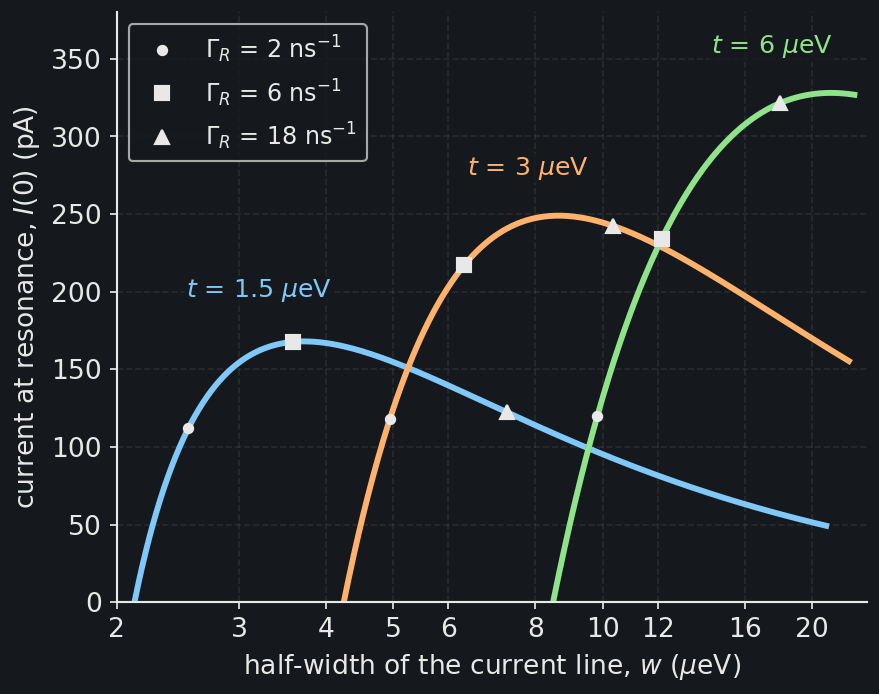

Two coherently coupled traps carry current at large bias, with at most one electron inside. In this model, the filling rate is fixed at $\Gamma_L=3\ \mathrm{ns}^{-1}$; the emptying rate $\Gamma_R$ increases along each curve from left to right.

**1. Your filter needs a half-width below 4 µeV. Which tunnel coupling $t$ do you choose?**

Only the blue one works. Follow each curve down to zero current: its foot marks the narrowest line that coupling allows. Slower emptying cannot pass this floor, which lies at $\sqrt2\,t$.

**2. You want to detect small level shifts on the flank of the line. Which of the nine marked settings is best?**

The line is Lorentzian, so its steepest slope scales as $I(0)/w$. The blue square gives about $168/3.6\approx47$ pA/µeV. The blue circle comes closest, with $112/2.5\approx44$: its line is narrower, but the current has dropped by more than the width. Height alone does not help either: the green triangle, the highest marker, reaches only $321/18\approx18$.

**3. A device sits where blue and orange cross. How do you find out which coupling it has?**

A detuning scan cannot tell, because

$$I(\varepsilon)=\frac{e\,t^2\Gamma_R}{w^2+\varepsilon^2}.$$

Equal height and width force equal $t^2\Gamma_R$, so the entire lines coincide. The blue device simply empties four times faster. Raise $\Gamma_R$ slightly at resonance: the current falls on blue and rises on orange.

**4. You must keep the width of that crossing, but may choose $t$ freely. Can you get more current?**

Yes, with a coupling between the two. Orange stays this narrow only by emptying slowly; blue empties so fast that it damps the coherence feeding the second trap. Try $\Gamma_R=6\ \mathrm{ns}^{-1}$, where $\hbar\Gamma_R=3.95$ µeV, and read $w\approx5.2$ µeV:

$$t^2=\frac{w^2-(\hbar\Gamma_R/2)^2}{2+\Gamma_R/\Gamma_L}\approx\frac{27.0-3.9}{4}\approx5.8\ \mu\mathrm{eV}^2.$$

So $t\approx2.4$ µeV, and $I(0)=e\,t^2\Gamma_R/w^2\approx206$ pA. Compare that with the height of the crossing: the gain is about a third, at no cost in width.